# Area and distance law of transistor mismatch

## The law and its premises

Two equal transistors of width $W$ and length $L$, with centres a distance $D$ apart, differ in a parameter $P$ by an amount $\Delta P$ that has zero mean and the variance

$$\operatorname{Var}(\Delta P)=\frac{A^2}{WL}+S^2D^2. \tag{1}$$

Variances and angle brackets refer to an ensemble of wafers that carry the same layout. Equation (1) follows from four premises.

1. **Local field.** At the point $\mathbf r=(x,y)$ the parameter has the local value $p(\mathbf r)=p_0+w(\mathbf r)+\mathbf g\cdot\mathbf r$, where $p_0$ is a constant, $w$ a short-range fluctuation and $\mathbf g$ a wafer-scale gradient.
2. **Area average.** Device $i$ is a rectangle $R_i$ centred at $\mathbf r_i$, with side $W$ along $x$ and side $L$ along $y$. Its parameter $P_i$ is the uniformly weighted average of $p$ over $R_i$. We write $\Delta P=P_1-P_2$, $\mathbf D=\mathbf r_1-\mathbf r_2$ and $D=|\mathbf D|$. The rectangles do not overlap, so $|D_x|\ge W$ or $|D_y|\ge L$.
3. **White fluctuation.** The field $w$ has zero mean and is homogeneous: its covariance $C(\mathbf s)=\langle w(\mathbf r+\mathbf s)\,w(\mathbf r)\rangle$ does not depend on $\mathbf r$. Its strength is $K=\int C\,d^2s$, and "white" means the limit $C(\mathbf s)\to K\,\delta^2(\mathbf s)$ at fixed $K$.
4. **Random gradient.** The vector $\mathbf g$ is constant over the region that holds the devices and varies from wafer to wafer. It has zero mean, is uncorrelated with $w$, and is isotropic in its second moments: $\langle g_\mu g_\nu\rangle=S^2\delta_{\mu\nu}$ for $\mu,\nu\in\{x,y\}$.

The area coefficient is defined for a **pair** of devices, by $K=A^2/2$. The distance coefficient $S$ is the standard deviation of **one component** of the gradient, so $\langle|\mathbf g|^2\rangle=2S^2$. If $P$ is a voltage, $A$ is a voltage times a length and $S$ a voltage per length.

Both derivations use the triangle function $\Lambda(z)=\max(0,\,1-|z|)$.

## Route 1: covariances in real space

### Separating the two parts

The average of a linear function over a rectangle equals its value at the centre. With $\bar w_i$ the average of $w$ over $R_i$, therefore,

$$\Delta P=(\bar w_1-\bar w_2)+\mathbf g\cdot\mathbf D. \tag{2}$$

Both terms have zero mean and they are uncorrelated, so their variances add. By premise 4 the second has the variance

$$\langle(\mathbf g\cdot\mathbf D)^2\rangle=\sum_{\mu,\nu}D_\mu D_\nu\langle g_\mu g_\nu\rangle=S^2D^2. \tag{3}$$

### Covariance of two area averages

Exchanging the ensemble average with the area integrals gives

$$\Gamma(\mathbf D)\equiv\langle\bar w_1\bar w_2\rangle=\frac{1}{(WL)^2}\int_{R_1}d^2r\int_{R_2}d^2r'\;C(\mathbf r-\mathbf r').$$

Substitute $\mathbf s=\mathbf r-\mathbf r'$. At fixed $\mathbf s$, the point $\mathbf r'$ must lie both in $R_2$ and in $R_1$ shifted by $-\mathbf s$. These two rectangles have centres $\mathbf D-\mathbf s$ apart, so their common part has the sides $W\Lambda((D_x-s_x)/W)$ and $L\Lambda((D_y-s_y)/L)$. The integral over $\mathbf r'$ is the product of these sides, which leaves

$$\Gamma(\mathbf D)=\frac{1}{WL}\int C(\mathbf s)\,\Lambda\!\left(\frac{D_x-s_x}{W}\right)\Lambda\!\left(\frac{D_y-s_y}{L}\right)d^2s. \tag{4}$$

Each device has the variance $\Gamma(\mathbf 0)$, so the first term of (2) has the variance $2\Gamma(\mathbf 0)-2\Gamma(\mathbf D)$.

### The white limit

For $C=K\delta^2$ the integral in (4) picks out $\mathbf s=\mathbf 0$:

$$\Gamma(\mathbf D)=\frac{K}{WL}\,\Lambda(D_x/W)\,\Lambda(D_y/L). \tag{5}$$

A single device thus has the white variance $K/(WL)=A^2/(2WL)$. Adding (3) to $2\Gamma(\mathbf 0)-2\Gamma(\mathbf D)$ gives, for any separation,

$$\operatorname{Var}(\Delta P)=\frac{A^2}{WL}\Big[1-\Lambda(D_x/W)\,\Lambda(D_y/L)\Big]+S^2D^2. \tag{6}$$

The product of triangle functions is the fraction of its area that one rectangle shares with the other. At $D=0$ it equals 1 and the variance vanishes. For rectangles that do not overlap it is zero, and (6) becomes (1).

### A finite correlation range

Equation (4) also covers a fluctuation of finite range $\ell\le\min(W,L)$. Suppose that $C\ge0$, that $C$ vanishes outside the square $|s_x|,|s_y|\le\ell$, and that the devices are separated by a gap of at least $\ell$ along $x$ or $y$. One triangle function in (4) is then zero wherever $C$ is not, so $\Gamma(\mathbf D)=0$. In $\Gamma(\mathbf 0)$ the product of triangle functions lies between $(1-\ell/W)(1-\ell/L)$ and 1 throughout the square. Hence

$$\frac{A^2}{WL}\left(1-\frac{\ell}{W}\right)\left(1-\frac{\ell}{L}\right)\le\operatorname{Var}(\bar w_1-\bar w_2)\le\frac{A^2}{WL}. \tag{7}$$

The two bounds meet as $\ell/W$ and $\ell/L$ tend to zero.

## Route 2: the pair as a spatial filter

### Transfer function

Describe a homogeneous zero-mean field by its spectral density $\Phi(\mathbf k)$, normalised so that its covariance is $\int\Phi(\mathbf k)\,e^{i\mathbf k\cdot\mathbf s}\,d^2k/(2\pi)^2$. Put the origin midway between the devices, so that their centres are at $\pm\mathbf D/2$, and define $\operatorname{sinc}z=(\sin z)/z$.

The average of a plane wave $e^{i\mathbf k\cdot\mathbf r}$ over a device is its value at the centre times

$$F(\mathbf k)=\operatorname{sinc}(k_xW/2)\,\operatorname{sinc}(k_yL/2).$$

Subtracting the averages over the two devices gives the response of $\Delta P$ to that wave:

$$H(\mathbf k)=2i\,\sin(\mathbf k\cdot\mathbf D/2)\,F(\mathbf k).$$

Since $H(\mathbf 0)=0$, a constant offset does not contribute. By the Wiener–Khinchin theorem for a linearly filtered homogeneous field, the variance contributed to $\Delta P$ is

$$V=\int\Phi(\mathbf k)\,|H(\mathbf k)|^2\,\frac{d^2k}{(2\pi)^2}. \tag{8}$$

The spectra of uncorrelated fields add, so the short-range and wafer-scale parts can be filtered separately.

### The flat spectrum

White variation has $\Phi=K$ at every $\mathbf k$. Write $|H|^2=2F^2(1-\cos\mathbf k\cdot\mathbf D)$ and expand the cosine. The term $\sin(k_xD_x)\sin(k_yD_y)$ is odd in $k_x$ and integrates to zero, and the remaining terms factorise:

$$V_w=A^2\big[J(W,0)\,J(L,0)-J(W,D_x)\,J(L,D_y)\big],$$

$$J(a,d)=\int_{-\infty}^{\infty}\operatorname{sinc}^2(ka/2)\,\cos(kd)\,\frac{dk}{2\pi}.$$

To evaluate $J$, use $\operatorname{sinc}^2(ka/2)=2(1-\cos ka)/(ka)^2$ and the identity

$$(1-\cos ka)\cos kd=\tfrac12\big[1-\cos k(a+d)\big]+\tfrac12\big[1-\cos k(a-d)\big]-\big[1-\cos kd\big].$$

Each bracket leads to the integral $\int_{-\infty}^{\infty}(1-\cos kc)\,k^{-2}\,dk=\pi|c|$, which follows from the Dirichlet integral after one integration by parts. The result is

$$J(a,d)=\frac{|a+d|+|a-d|-2|d|}{2a^2}=\frac{\Lambda(d/a)}{a}. \tag{9}$$

Thus $J(a,0)=1/a$, and $J(a,d)=0$ for $|d|\ge a$. For devices that do not overlap, the second product in $V_w$ vanishes and

$$V_w=\frac{A^2}{WL}. \tag{10}$$

### The gradient as a limit of long waves

The variance of $\mathbf g\cdot\mathbf r$ depends on position, so this term is not homogeneous and cannot be put into (8) directly. We obtain it as a limit. Take a homogeneous zero-mean field $u$, uncorrelated with $w$, whose spectrum $\Phi_u$ is isotropic and vanishes for $|\mathbf k|>k_c$. Normalise it by its mean-square slope:

$$\langle\partial_\mu u\,\partial_\nu u\rangle=\int\Phi_u\,k_\mu k_\nu\,\frac{d^2k}{(2\pi)^2}=S^2\delta_{\mu\nu}. \tag{11}$$

The change of slope between two points a distance $r$ apart then obeys

$$\big\langle[\partial_xu(\mathbf r)-\partial_xu(\mathbf 0)]^2\big\rangle=\int\Phi_u\,k_x^2\;4\sin^2(\mathbf k\cdot\mathbf r/2)\,\frac{d^2k}{(2\pi)^2}\le S^2k_c^2r^2,$$

and likewise for $\partial_yu$. As $k_c\to0$ at fixed $S$, the slope therefore becomes, in mean square, one random vector over any bounded region. By (11) this vector has the moments required in premise 4.

To filter $u$, write the squared response as

$$|H|^2=(\mathbf k\cdot\mathbf D)^2\,\operatorname{sinc}^2(\mathbf k\cdot\mathbf D/2)\,\operatorname{sinc}^2(k_xW/2)\,\operatorname{sinc}^2(k_yL/2).$$

Each factor $\operatorname{sinc}^2z$ lies between 0 and 1. It is also at least $1-z^2/3$, because $\cos 2z\le1-2z^2+\tfrac23z^4$. A product of numbers between 0 and 1 falls short of 1 by no more than the sum of their separate shortfalls. For $|\mathbf k|\le k_c$ the three factors together are therefore at least $1-(k_c/2)^2(W^2+L^2+D^2)/3$.

By (11), the integral of $\Phi_u(\mathbf k\cdot\mathbf D)^2$ with the measure of (8) is $S^2D^2$. Since $\Phi_u\ge0$, the contribution $V_u$ of the long waves satisfies

$$S^2D^2\left[1-\frac{(k_c/2)^2(W^2+L^2+D^2)}{3}\right]\le V_u\le S^2D^2. \tag{12}$$

In the limit $k_c\to0$ this gives $V_u=S^2D^2$, and adding (10) gives (1).

## What each route assumes

Both routes use uniform averaging over equal rectangles that do not overlap, finite second moments of the slope, and no correlation between the two parts of the field. Neither uses the shape of a probability distribution, so (1) holds without a Gaussian premise. The routes differ as follows.

| | Route 1 | Route 2 |
|---|---|---|
| Short-range part | Delta covariance, or a non-negative covariance of range $\ell$ for (7) | Flat spectrum of height $K$ |
| Wafer-scale part | A plane with random slope | A homogeneous field with no wave number above $k_c$ |
| Isotropy | Of the second moments of $\mathbf g$ | Of the spectrum $\Phi_u$ |
| Main tool | Exchange of ensemble and area averages | Wiener–Khinchin theorem |
| Limit that gives (1) | $\ell/W,\ \ell/L\to0$ at fixed $K$ | $k_c^2(W^2+L^2+D^2)\to0$ at fixed $S$ |

**Route 1** takes the wafer-scale part to be a plane, and needs no homogeneity of that part. Equation (2) therefore applies to a fixed gradient too. If $\mathbf g$ has the same value on every wafer, $\Delta P$ has the mean $\mathbf g\cdot\mathbf D$ and the variance $A^2/(WL)$. If $\mathbf g$ is random with an anisotropic covariance matrix $G$, the sum in (3) gives $\mathbf D^{\mathsf T}G\,\mathbf D$ in place of $S^2D^2$.

**Route 2** requires homogeneity of both parts, and in return admits a curved wafer-scale profile. By (12), such a profile contributes at most $S^2D^2$ when $S$ is defined by the local slope.

## Consequence for a current-source array

### Model converter

Consider a model digital-to-analog converter with $N=n^2$ unit current sources on a square grid of pitch $q$, with $n$ even. Take $n$ = 32, so that $N$ = 1024, with $q$ = 5 µm, $W$ = 1 µm and $L$ = 2 µm. The varying parameter is the threshold voltage $V_T$, with the assumed coefficients $A$ = 3 mV·µm and $S$ = 2 mV/mm. All results below belong to this model.

Each source is assumed to follow the square law $I\propto(V_{GS}-V_T)^2$, with a common prefactor and a common gate voltage $V_{GS}$. The nominal current is $I_0$ and the nominal overdrive $V_{GS}-V_T$ is $V_{ov}$ = 0.4 V. We work to first order in the threshold deviation, so $\delta I/I_0=-2\,\delta V_T/V_{ov}$.

### One pair of cells

The two terms of (1) are equal at the distance

$$D_*=\frac{A}{S\sqrt{WL}},$$

which is 1.06 mm here. The area term alone gives a standard deviation of 2.12 mV. The most distant cells, at opposite corners, are 219 µm apart, and the gradient supplies 4.1 % of their mismatch variance.

A plateau at $A/\sqrt{WL}$ gives way, around $D_*$, to a rise along the line $SD$, which is the same for every device size. The curves show the standard deviation of $\Delta V_T$ from (1) against $D$ for the widths 0.25, 1 and 4 µm, with $L$ = 2 µm and the assumed $A$ and $S$. Quadrupling the area halves both the plateau and $D_*$; for the model cell, even the corner pair still lies close to the plateau.

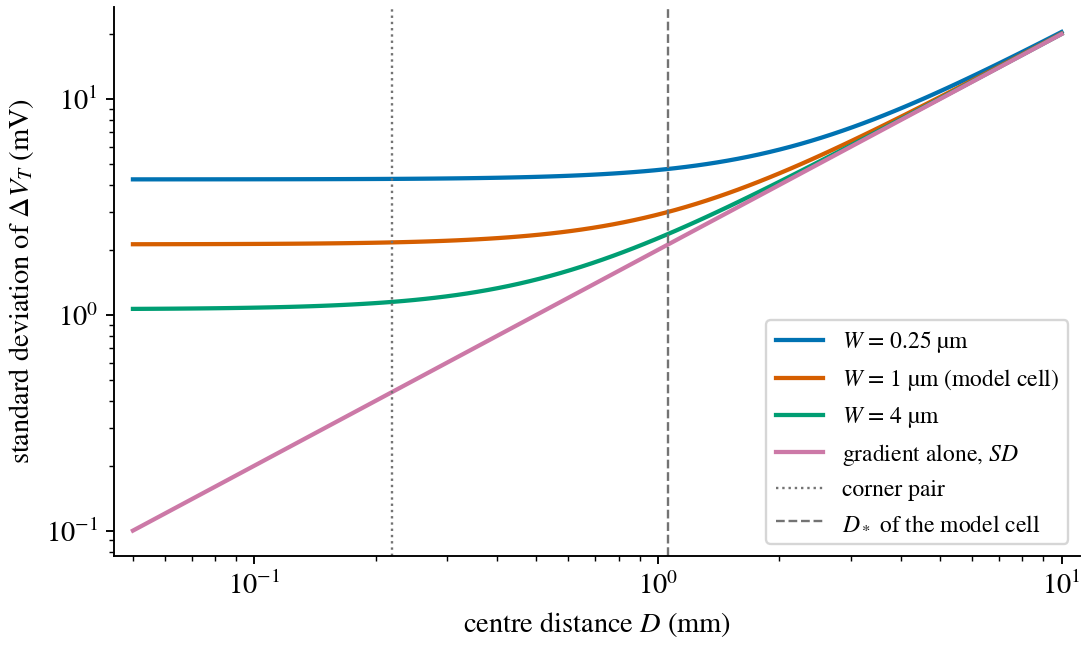

For an assumed correlation range $\ell$ = 20 nm, (7) puts the area term at most 2.98 % below its white value. For an assumed shortest wavelength $2\pi/k_c$ = 20 mm, (12) puts the distance term of the corner pair at most 0.0395 % below $S^2D^2$. In what follows we use the white field and the plane of premises 3 and 4.

### Mid-scale error

At code $m$, a total of $m$ cells is switched on and delivers the current $I(m)$. Define the integral nonlinearity as $[I(m)-(m/N)\,I(N)]/I_0$, so that its unit is the nominal least significant bit (LSB). At mid-scale, $m=N/2$, it is half the difference between the currents of the "on" and "off" halves, divided by $I_0$:

$$E=-\frac{N}{2V_{ov}}\big(\bar V_{T,\mathrm{on}}-\bar V_{T,\mathrm{off}}\big),$$

where the bars denote means over the $N/2$ cells of each half.

By (5), the white parts of different cells are uncorrelated, so each mean has the white variance $A^2/(NWL)$. The gradient adds $\mathbf g\cdot\mathbf D_c$ to the difference, where $\mathbf D_c$ joins the centroids of the halves. The halves thus obey (1) as two devices of area $NWL/2$:

$$\sigma_E^2=\left(\frac{N}{2V_{ov}}\right)^2\left[\frac{A^2}{NWL/2}+S^2D_c^2\right]. \tag{13}$$

Switching row by row gives $D_c=nq/2$. If instead the "on" cells form a checkerboard at mid-scale, every row and every column is shared equally between the halves, and $D_c=0$.

To turn (13) into a failure probability, add the premise that $w$ and $\mathbf g$ are jointly Gaussian. Then $E$, being linear in them, is Gaussian, and $|E|$ exceeds a limit $E_0$ with the probability

$$Q=\operatorname{erfc}\!\left(\frac{E_0}{\sqrt2\,\sigma_E}\right).$$

For $E_0$ = 0.5 LSB the two switching orders give:

| Order | $D_c$ (µm) | Area part of $\sigma_E$ (LSB) | Gradient part of $\sigma_E$ (LSB) | $\sigma_E$ (LSB) | $Q$ |
|---|---|---|---|---|---|
| Row by row | 80 | 0.120 | 0.205 | 0.237 | 0.0352 |
| Checkerboard | 0 | 0.120 | 0 | 0.120 | 3.09 × 10⁻⁵ |

A converter that meets the limit at every code meets it at mid-scale, so $1-Q$ is an upper bound on the linearity yield.

The ratio of the gradient term to the area term in (13) is $(N/2)(D_c/D_*)^2$. For row-by-row switching it grows as $N^2$ at fixed pitch and device size, and here it equals 2.91. The gradient therefore supplies the larger part of the mid-scale variance, although it supplies the smaller part for every single pair of cells. Enlarging the transistors at fixed pitch reduces the area term and leaves the gradient term unchanged, so it cannot bring the row-by-row $Q$ below 0.0146. Making the centroids coincide removes the gradient term from (13), and $\sigma_E$ then falls as $1/\sqrt{WL}$.